# Equilibrium size of a ferroelectric domain written by a biased tip

A positive tip on a uniaxial ferroelectric crystal reverses the polarisation beneath it. The new domain has radius $r$ at the surface and length $l$ into the crystal. With $f$ measuring the tip's pull, $b$ the cost of domain wall and $c$ the depolarisation cost, its equilibrium size is

$$l=\frac{f}{5b},\qquad r=\left(\frac{f^2}{25\,bc}\right)^{1/3}.$$

With $b$ and $c$ fixed and $f$ proportional to the voltage $V$, $l$ grows as $V$ and $r$ as $V^{2/3}$.

## The energy of the domain

**Conventions.** SI units are used. The crystal fills $z>0$, with $z$ along the polar axis. Its polarisation is initially $-P_s$ and becomes $+P_s$ in the domain, a change of $2P_s$. The relative permittivities are $\varepsilon_c$ along $z$ and $\varepsilon_a$ across it. Two abbreviations are useful:

$$\kappa=\sqrt{\varepsilon_a\varepsilon_c},\qquad \gamma=\sqrt{\varepsilon_c/\varepsilon_a}.$$

The domain is half of a prolate ellipsoid, with $l\gg r$ and $l\gg\gamma r$. The initial polarisation charge is fully compensated. During reversal, surface charge adjusts so that each surface point keeps the potential which the tip gave it. The energy $U$ is measured from the unreversed state and includes the work of the sources of that charge.

**Tip term.** Represent the tip by a point charge $q$ at height $h$. The potential in the crystal is

$$\varphi(\rho,z)=\frac{q}{2\pi\varepsilon_0(1+\kappa)}\,\frac{1}{\sqrt{\rho^2+(h+z/\gamma)^2}} .$$

It satisfies $\varepsilon_a\nabla_\perp^2\varphi+\varepsilon_c\,\partial_z^2\varphi=0$. It also matches the potential and normal displacement of $q$ and an image charge $-q(\kappa-1)/(\kappa+1)$ at the surface.

The coupling energy is $-2P_s\int E_z\,dV$. Integration along $z$ leaves the potential at the surface minus that at the lower wall. For $l\gg\gamma r$ the wall part is dropped, so that

$$U_{\rm tip}=-2P_s\int_0^r\varphi(\rho,0)\,2\pi\rho\,d\rho=-\frac{2P_sq}{\varepsilon_0(1+\kappa)}\left(\sqrt{r^2+h^2}-h\right).$$

For $r\gg h$ this becomes

$$U_{\rm tip}=-fr,\qquad f=\frac{2P_sq}{\varepsilon_0(1+\kappa)} .$$

Let the surface point directly below the tip be at the tip voltage $V$. Then $q=2\pi\varepsilon_0(1+\kappa)hV$, which gives $f=4\pi P_shV$. Thus $f$ is proportional to $V$ at fixed $h$.

**Wall term.** With $u=z/l$, the area of the curved wall is

$$A=2\pi rl\int_0^1\sqrt{1-u^2+(r/l)^2u^2}\,du\;\to\;\frac{\pi^2}{2}rl\qquad(r/l\to0).$$

For a wall energy $\sigma_w$ per area, taken as independent of wall orientation, the cost is $brl$ with $b=\pi^2\sigma_w/2$.

**Depolarisation term.** The additional potential due to reversal vanishes at $z=0$. It is therefore the potential in one half of a complete ellipsoid with uniform polarisation $2P_s$, and the half domain has half the energy of that ellipsoid.

Stretching the axis by $z'=z/\gamma$ turns the anisotropic problem into an isotropic one. The ellipsoid then has half-length $l/\gamma$, and the depolarising field is

$$E_z=-\frac{2P_sN}{\varepsilon_0\varepsilon_c}.$$

With $t=\gamma r/l$, the depolarisation factor is

$$N=t^2\int_0^1\frac{w^2\,dw}{1-(1-t^2)w^2}\;\simeq\;t^2\left(\ln\frac{2}{t}-1\right)\qquad(t\ll1).$$

The energy is half of $2P_s|E_z|$ times the half-ellipsoid volume $2\pi r^2l/3$:

$$U_{\rm dep}=\frac{c\,r^4}{l},\qquad c=\frac{4\pi P_s^2\Lambda}{3\varepsilon_0\varepsilon_a},\qquad \Lambda=\ln\frac{2l}{\gamma r}-1 .$$

The factor $\Lambda$ depends on shape through a logarithm. In both routes below it is held constant, which makes $c$ constant. The energy to be minimised is

$$U(r,l)=-fr+brl+\frac{cr^4}{l},\qquad f,b,c>0 .$$

## Route 1: balance of generalised forces

At equilibrium a small change of either dimension leaves $U$ unchanged to first order.

**Length.** Setting $\partial U/\partial l=0$ gives

$$br-\frac{cr^4}{l^2}=0\quad\Rightarrow\quad cr^3=bl^2 .$$

Multiplication by $r/l$ shows that the depolarisation energy equals the wall energy at this point.

**Radius.** Setting $\partial U/\partial r=0$ gives

$$-f+bl+\frac{4cr^3}{l}=0 .$$

Replace $cr^3$ by $bl^2$. The last term becomes $4bl$, so $f=5bl$ and

$$l=\frac{f}{5b}.$$

Insertion into $r^3=bl^2/c$ gives

$$r^3=\frac{f^2}{25\,bc}.$$

**Stability.** At this point the second derivatives are

$$U_{rr}=\frac{12bl}{r},\qquad U_{ll}=\frac{2br}{l},\qquad U_{rl}=-3b .$$

Hence $U_{rr}>0$ and $U_{rr}U_{ll}-U_{rl}^2=24b^2-9b^2=15b^2>0$. The stationary point is a local minimum.

## Route 2: a lower bound that is reached

This route uses no derivatives. It rests on the inequality of arithmetic and geometric means: the mean of five positive numbers is at least the fifth root of their product, with equality if and only if all five are equal.

Take the two positive energies $brl$ and $cr^4/l$, together with three copies of a constant energy $\eta>0$. In the product, $l$ cancels and $r$ appears as $r^5$:

$$brl+\frac{cr^4}{l}+3\eta\;\ge\;5\left(bc\,\eta^3r^5\right)^{1/5}=5\left(bc\,\eta^3\right)^{1/5}r .$$

Choose $\eta$ so that the right side is $fr$:

$$5\left(bc\,\eta^3\right)^{1/5}=f\quad\Rightarrow\quad \eta^3=\frac{f^5}{5^5\,bc}.$$

Subtracting $fr+3\eta$ from both sides gives, for every positive $r$ and $l$,

$$U(r,l)\ge-3\eta .$$

The bound is reached when

$$brl=\frac{cr^4}{l}=\eta .$$

All five terms are then equal, so their sum is $5\eta$. At equality this sum is also $fr$, which gives $fr=5\eta$. Dividing $brl=\eta$ by this relation yields

$$\frac{bl}{f}=\frac15\quad\Rightarrow\quad l=\frac{f}{5b}.$$

The radius follows from $r=5\eta/f$:

$$r^3=\frac{5^3\eta^3}{f^3}=\frac{f^2}{25\,bc}.$$

These values satisfy both equality conditions, so the bound is attained at this one point. The minimum energy is

$$U_{\min}=-3\eta=-\frac{3}{5}\,fr .$$

## What each route assumes

Both routes share the premises of the energy function:

- The domain is a slender half-ellipsoid in a crystal that extends far below it.
- The tip acts as a point charge at a height $h\ll r$.
- Surface charge keeps the surface at the potential set by the tip.
- The wall can move to equilibrium without pinning.
- $b$ and $c$ do not change with $r$ or $l$.

**Route 1** also assumes that $U$ is twice differentiable and that the equilibrium lies at finite, positive $r$ and $l$. The second-derivative test establishes a local minimum.

**Route 2** needs no differentiability. It needs $r$, $l$, $f$, $b$ and $c$ to be positive, and uses the particular powers of $r$ and $l$ in the energy. It establishes the global minimum over all positive $r$ and $l$.

The voltage law needs one more premise in either route: $h$ and the material parameters stay fixed as $V$ changes. Doubling $V$ then doubles $l$ and multiplies $r$ by 1.59.

## A model crystal at 100 V

Consider a model uniaxial ferroelectric oxide crystal. All its parameters are assumed, as is the effective charge height.

| Quantity | Value |
|---|---:|
| Tip voltage $V$, given | 100 V |
| Polarisation $P_s$, assumed | 0.5 C/m² |
| Wall energy $\sigma_w$, assumed | 0.03 J/m² |
| Permittivity $\varepsilon_a$, assumed | 50 |
| Permittivity $\varepsilon_c$, assumed | 40 |
| Charge height $h$, assumed | 10 nm |

**Step 1: tip and wall.** The coefficients are $f=4\pi P_shV=$ 6.28 × 10⁻⁶ N and $b=\pi^2\sigma_w/2=$ 0.148 J/m². The length is therefore $l=f/(5b)=$ 8.49 µm.

**Step 2: depolarisation.** Choose the constant $\Lambda$ so that it agrees with the shape it produces. Solving $\Lambda=\ln[2l/(\gamma r)]-1$ together with the formula for $r$ gives $\Lambda=$ 4.22 and $c=$ 9.99 × 10⁹ J/m³.

**Step 3: radius.** The result is $r=$ 102 nm, with an energy $U_{\min}=$ −3.85 × 10⁻¹³ J.

The length rises more steeply with voltage than the radius, so the domain becomes more slender as it grows. Both equilibrium dimensions are plotted on logarithmic axes for the model crystal, with the material parameters and $h=$ 10 nm fixed and $c$ held at its value for 100 V. The straight lines are the power laws $l\propto V$ and $r\propto V^{2/3}$.

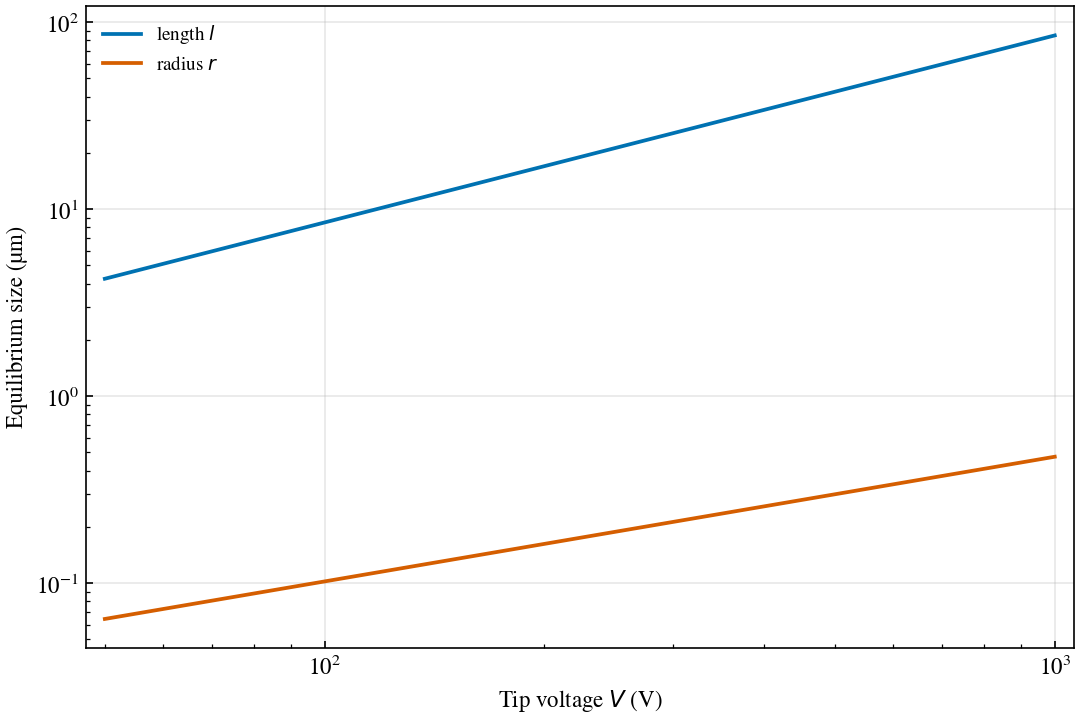

**Check of the limits.** The ratio $l/r$ is 83.1. The tip factor $(\sqrt{r^2+h^2}-h)/r$, which the energy function replaces by 1, is 0.907.

The dropped wall part of the tip term can be bounded. On the lower wall $z=l\sqrt{1-\rho^2/r^2}$, and there $\varphi<Vh\gamma/z$. Integrating this bound over the domain's cross-section gives $2\pi Vh\gamma r^2/l$, compared with $2\pi Vhr$ for the retained surface part. The dropped fraction is thus below $\gamma r/l=$ 0.0108.

## When the logarithm follows the shape

The premise of constant $c$ can be tested by letting $\Lambda$ vary during the minimisation. Write $c=g\Lambda$, with $g=4\pi P_s^2/(3\varepsilon_0\varepsilon_a)$. Since $\partial\Lambda/\partial l=1/l$ and $\partial\Lambda/\partial r=-1/r$, the stationarity conditions become

$$bl^2=g(\Lambda-1)r^3,\qquad -f+bl+\frac{g(4\Lambda-1)r^3}{l}=0 .$$

Eliminating $r^3$ gives

$$l=\frac{f}{b}\,\frac{\Lambda-1}{5\Lambda-2},\qquad r=\left[\frac{bl^2}{g(\Lambda-1)}\right]^{1/3}.$$

For $\Lambda\to\infty$ the length tends to $f/(5b)$. For the model crystal, solving these equations with the definition of $\Lambda$ gives a stationary point at $l=$ 7.10 µm and $r=$ 101 nm. The length is shorter than the constant-$c$ value by 16.4 %. The simple powers $V$ and $V^{2/3}$ therefore belong to the model with constant $c$.